# Margin comments on the middle-eigenvalue condition

**Statement annotated.** Let $U$ be a symmetric positive definite $3\times3$ matrix with eigenvalues $0<\lambda_1\le\lambda_2\le\lambda_3$ and orthonormal eigenvectors $\mathbf e_1,\mathbf e_2,\mathbf e_3$. A proper rotation $Q$, a vector $\mathbf b$ and a unit vector $\mathbf m$ with

$$QU=I+\mathbf b\otimes\mathbf m$$

exist if and only if $\lambda_2=1$. If in addition $\lambda_1<1<\lambda_3$, there are two solutions, with

$$\mathbf m_\pm=\frac{\sqrt{\lambda_3^2-1}\;\mathbf e_3\pm\sqrt{1-\lambda_1^2}\;\mathbf e_1}{\sqrt{\lambda_3^2-\lambda_1^2}},\qquad |\mathbf b_\pm|=\lambda_3-\lambda_1 .$$

**Conventions.** Vectors are columns in Cartesian axes of the parent crystal, and $(\mathbf b\otimes\mathbf m)\mathbf x=\mathbf b\,(\mathbf m\cdot\mathbf x)$. The matrix $F=QU$ carries parent vectors to product vectors. The pairs $(\mathbf b,\mathbf m)$ and $(-\mathbf b,-\mathbf m)$ give the same $F$ and count as one solution.

## 1. Beside "an invariant plane means a rank-one term"

If $F$ leaves each vector of the plane $\mathbf m\cdot\mathbf x=0$ unchanged, then $F-I$ vanishes on that plane. Split $\mathbf x=(\mathbf m\cdot\mathbf x)\mathbf m+\mathbf x_\parallel$ with $\mathbf x_\parallel$ in the plane. Then $(F-I)\mathbf x=(\mathbf m\cdot\mathbf x)(F-I)\mathbf m$, which is $F=I+\mathbf b\otimes\mathbf m$ with $\mathbf b=(F-I)\mathbf m$. Conversely, this form leaves the plane fixed vector by vector.

## 2. Beside "eliminate the rotation"

Since $Q^TQ=I$, a solution satisfies

$$U^2=F^TF=(I+\mathbf m\otimes\mathbf b)(I+\mathbf b\otimes\mathbf m)=I+\mathbf m\otimes\mathbf b+\mathbf b\otimes\mathbf m+|\mathbf b|^2\,\mathbf m\otimes\mathbf m .$$

With the abbreviation $\mathbf c=\mathbf b+\tfrac12|\mathbf b|^2\mathbf m$ this becomes

$$U^2-I=\mathbf m\otimes\mathbf c+\mathbf c\otimes\mathbf m. \tag{A}$$

The determinant must be kept as a second condition. In an orthonormal basis whose first vector is $\mathbf m$, the matrix $F$ is lower triangular with diagonal $1+\mathbf b\cdot\mathbf m,\,1,\,1$, so $\det F=1+\mathbf b\cdot\mathbf m$. A proper rotation requires $\det F=\det U>0$.

These two conditions also suffice. Given (A) and $1+\mathbf b\cdot\mathbf m>0$, set $Q=FU^{-1}$. Then $Q^TQ=U^{-1}F^TFU^{-1}=I$, and $\det Q=\det F/\det U>0$, so $\det Q=1$.

## 3. Beside "hence the middle eigenvalue is one"

The right side of (A) annihilates any vector perpendicular to both $\mathbf m$ and $\mathbf c$, so one of its eigenvalues is 0. For the other two, apply it to $|\mathbf c|\mathbf m\pm\mathbf c$:

$$(\mathbf m\otimes\mathbf c+\mathbf c\otimes\mathbf m)(|\mathbf c|\mathbf m\pm\mathbf c)=(\mathbf c\cdot\mathbf m\pm|\mathbf c|)\,(|\mathbf c|\mathbf m\pm\mathbf c).$$

If $\mathbf c$ is not parallel to $\mathbf m$, both vectors are nonzero and the eigenvalues are $\mathbf c\cdot\mathbf m\pm|\mathbf c|$. If $\mathbf c$ is parallel to $\mathbf m$ or zero, the matrix is $2(\mathbf c\cdot\mathbf m)\,\mathbf m\otimes\mathbf m$, with eigenvalues $2\,\mathbf c\cdot\mathbf m,0,0$, and the same formula holds.

The Cauchy–Schwarz inequality with $|\mathbf m|=1$ gives

$$\mathbf c\cdot\mathbf m-|\mathbf c|\;\le\;0\;\le\;\mathbf c\cdot\mathbf m+|\mathbf c| .$$

These three numbers are the ordered eigenvalues $\lambda_i^2-1$ of $U^2-I$. Therefore $\lambda_1\le1$, $\lambda_2=1$ and $\lambda_3\ge1$, which proves necessity.

## 4. Beside "the two normals follow by inspection"

Let $\lambda_2=1$, and write $p=\sqrt{1-\lambda_1^2}$, $q=\sqrt{\lambda_3^2-1}$ and $N=\sqrt{p^2+q^2}=\sqrt{\lambda_3^2-\lambda_1^2}$. Suppose first that $N>0$. With $x_i=\mathbf e_i\cdot\mathbf x$, the quadratic form of $U^2-I$ is a difference of squares:

$$\mathbf x\cdot(U^2-I)\mathbf x=q^2x_3^2-p^2x_1^2=(\mathbf g_+\cdot\mathbf x)(\mathbf g_-\cdot\mathbf x),\qquad \mathbf g_\pm=q\,\mathbf e_3\pm p\,\mathbf e_1 .$$

Symmetric matrices are equal when their quadratic forms are equal, so (A) is equivalent to

$$2(\mathbf m\cdot\mathbf x)(\mathbf c\cdot\mathbf x)=(\mathbf g_+\cdot\mathbf x)(\mathbf g_-\cdot\mathbf x)\quad\text{for all }\mathbf x. \tag{B}$$

On the plane $\mathbf m\cdot\mathbf x=0$ the right side must vanish. If neither factor vanished on the whole plane, each would vanish there on a single line, and two lines do not cover a plane. So one factor vanishes on the whole plane, and $\mathbf m$ is parallel to $\mathbf g_+$ or to $\mathbf g_-$. Since $|\mathbf g_\pm|=N$, the unit normals are $\mathbf m_\pm=\mathbf g_\pm/N$.

Insert $\mathbf m_\pm$ in (B) and divide by $\mathbf g_\pm\cdot\mathbf x$ wherever it is nonzero. Such $\mathbf x$ span the space, so

$$\mathbf c_\pm=\tfrac12N\,\mathbf g_\mp .$$

Thus $\mathbf c$ belonging to one solution points along the normal of the other.

## 5. Beside "the shape strain has magnitude $\lambda_3-\lambda_1$"

The definition of $\mathbf c$ contains $|\mathbf b|$, so recovering $\mathbf b$ takes a quadratic equation. Put $\beta=|\mathbf b|$ and take the squared length of $\mathbf b=\mathbf c-\tfrac12\beta^2\mathbf m$:

$$\beta^2=|\mathbf c|^2-\beta^2\,\mathbf c\cdot\mathbf m+\tfrac14\beta^4 .$$

Comment 4 supplies $|\mathbf c|=\tfrac12N^2$ and $\mathbf c\cdot\mathbf m=\tfrac12\mathbf g_+\cdot\mathbf g_-=\tfrac12(q^2-p^2)=\tfrac12(\lambda_1^2+\lambda_3^2)-1$. Hence

$$\beta^4-2(\lambda_1^2+\lambda_3^2)\beta^2+(\lambda_3^2-\lambda_1^2)^2=0,$$

$$\beta^2=\lambda_1^2+\lambda_3^2\pm2\lambda_1\lambda_3=(\lambda_3\pm\lambda_1)^2 .$$

The determinant selects the root:

$$1+\mathbf b\cdot\mathbf m=1+\mathbf c\cdot\mathbf m-\tfrac12\beta^2=\tfrac12(\lambda_1^2+\lambda_3^2)-\tfrac12(\lambda_3\pm\lambda_1)^2=\mp\lambda_1\lambda_3 .$$

The root $\lambda_3+\lambda_1$ gives a negative determinant and would make $Q$ improper. The root $\beta=\lambda_3-\lambda_1$ gives $\det F=\lambda_1\lambda_3=\det U$, as required.

Substituting it in $\mathbf b=\mathbf c-\tfrac12\beta^2\mathbf m$, with $N^2=(\lambda_3-\lambda_1)(\lambda_3+\lambda_1)$, yields

$$\mathbf b_\pm=\frac{\lambda_3-\lambda_1}{2N}\big[(\lambda_3+\lambda_1)\mathbf g_\mp-(\lambda_3-\lambda_1)\mathbf g_\pm\big]=\frac{\lambda_3-\lambda_1}{N}\,\big(\lambda_1q\,\mathbf e_3\mp\lambda_3p\,\mathbf e_1\big).$$

By construction these vectors satisfy (A) and the determinant condition, so comment 2 supplies the rotation. This proves sufficiency for $N>0$.

## 6. Beside "there are two solutions"

The count depends on the outer eigenvalues.

- If $\lambda_1<1<\lambda_3$, then $p$ and $q$ are both positive, $\mathbf g_+$ and $\mathbf g_-$ are not parallel, and there are two solutions.
- If exactly one of $\lambda_1,\lambda_3$ equals 1, then $\mathbf g_+$ and $\mathbf g_-$ are parallel and the two solutions coincide. The vector $\mathbf b$ is then parallel to $\mathbf m$, and $F$ is a stretch along the plane normal.
- If $\lambda_1=\lambda_3=1$, then $U=I$ and (A) forces $\mathbf c=0$. Either $\mathbf b=0$, or $\mathbf b=-2\mathbf m$ with $\det F=-1$, which is excluded. So $Q=I$, $\mathbf b=0$, and $\mathbf m$ is arbitrary.

## 7. Beside "$|\mathbf b|$ is the shear"

The component of $\mathbf b$ along $\mathbf m$ is $\mathbf b\cdot\mathbf m=\lambda_1\lambda_3-1$, the relative volume change. The component in the plane is the shear $s$:

$$s^2=(\lambda_3-\lambda_1)^2-(\lambda_1\lambda_3-1)^2=(\lambda_3^2-1)(1-\lambda_1^2).$$

So $|\mathbf b|$ equals the shear when $\lambda_1\lambda_3=1$, and exceeds it otherwise.

## 8. Beside "a suitable rotation"

Both $\mathbf b$ and $\mathbf m$ are perpendicular to $\mathbf e_2$, and $U\mathbf e_2=\mathbf e_2$, so $Q\mathbf e_2=\mathbf e_2$. Thus $Q$ turns about $\mathbf e_2$ by some angle $\varphi$. The trace of $QU$ within the plane of $\mathbf e_1$ and $\mathbf e_3$ is $(\lambda_1+\lambda_3)\cos\varphi$. The trace of $I+\mathbf b\otimes\mathbf m$ there is $2+\mathbf b\cdot\mathbf m$. Equating them gives

$$\cos\varphi=\frac{1+\lambda_1\lambda_3}{\lambda_1+\lambda_3}.$$

Reversing $\mathbf e_1$ by a reflection leaves $U$ unchanged and exchanges the two solutions, so their rotations have opposite senses.

## 9. Beside "for example, fcc to hcp cobalt"

**Stacking.** Take a model cobalt crystal with fcc cube edge $a$, and let $\mathbf n=[111]/\sqrt3$ and $\mathbf d=[11\bar2]/\sqrt6$. The lattice vector $\tfrac a2[110]$ leads from one (111) plane to the next, a height $a/\sqrt3$ above. Its part within the plane is $\mathbf t=\tfrac a6[11\bar2]$, of length $a/\sqrt6$. Plane number $k$ of the fcc stack is therefore offset by $k\mathbf t$, and $3\mathbf t$ is a lattice translation of the plane.

Displace planes 2 and 3 by $\mathbf t$, planes 4 and 5 by $2\mathbf t$, and so on. The offsets become $0,\mathbf t,3\mathbf t,4\mathbf t,6\mathbf t,\dots$, which alternate between two positions, as hcp stacking requires. The even planes follow a homogeneous shear

$$s=\frac{a/\sqrt6}{2a/\sqrt3}=\frac1{2\sqrt2},$$

and the odd planes shuffle relative to it. The lattice deformation $F$ is taken from the even planes.

**Deformation.** Let the distances within the planes stay unchanged, and let the plane spacing shrink by an assumed fraction $\eta=$ 0.005. Then

$$F=I+(s\,\mathbf d-\eta\,\mathbf n)\otimes\mathbf n .$$

**Eigenvalues.** The square roots of the eigenvalues of $F^TF$ are $\lambda_1=$ 0.83625, $\lambda_2=$ 1.00000 and $\lambda_3=$ 1.18984. The middle one meets the condition, and the outer ones lie on either side of 1, so there are two solutions.

The factorization in comment 4, which yields the two normals, is illustrated by the length $|U\mathbf x|$ of unit vectors $\mathbf x$ in the plane of $\mathbf e_1$ and $\mathbf e_3$, plotted against their angle $\psi$ from $\mathbf e_1$ for $\eta=$ 0.005. The curve crosses 1 at $\psi=$ 40.4 and 139.6 degrees, the directions in which the planes normal to $\mathbf m_-$ and $\mathbf m_+$ cut the plane of $\mathbf e_1$ and $\mathbf e_3$.

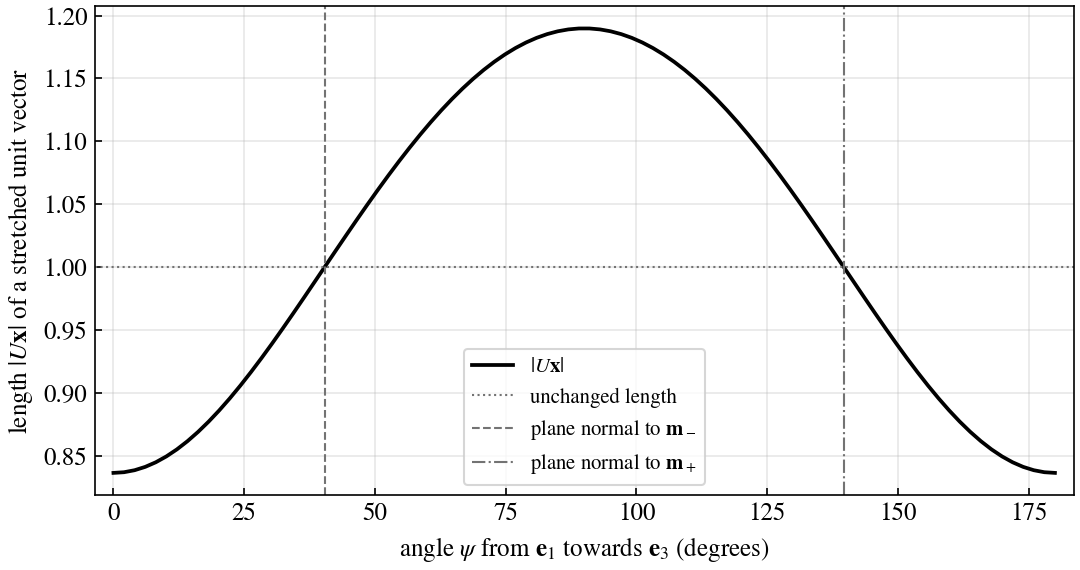

**Solutions.** The shape strain is $|\mathbf b|=\lambda_3-\lambda_1=$ 0.35359, which agrees with $\sqrt{s^2+\eta^2}$. One normal is $\mathbf n$, the (111) normal, because $F$ already has the required form. By comment 4 the other is $\mathbf c/|\mathbf c|$ with $\mathbf c=s\,\mathbf d+\big(\tfrac12|\mathbf b|^2-\eta\big)\mathbf n$. Its components along the cube axes are (0.496, 0.496, −0.713), and it makes an angle of 80.8 degrees with [111]. The rotations that accompany $U$ have the magnitude $\varphi=$ 10.0 degrees, in opposite senses for the two planes.

**Loss of the invariant plane.** Now let all distances within the (111) planes also grow by an assumed fraction $\varepsilon=$ 0.001, so that

$$F'=(1+\varepsilon)(I-\mathbf n\otimes\mathbf n)+\mathbf n\otimes\mathbf n+(s\,\mathbf d-\eta\,\mathbf n)\otimes\mathbf n .$$

The direction $\mathbf n\times\mathbf d$ is perpendicular to $\mathbf n$ and $\mathbf d$, so it is an eigenvector of $F'^TF'$ with eigenvalue $(1+\varepsilon)^2$. In this model that is the middle eigenvalue, which gives $\lambda_2=$ 1.00100. Since $\lambda_2\neq1$, no rotation of this product lattice leaves a plane of the parent invariant.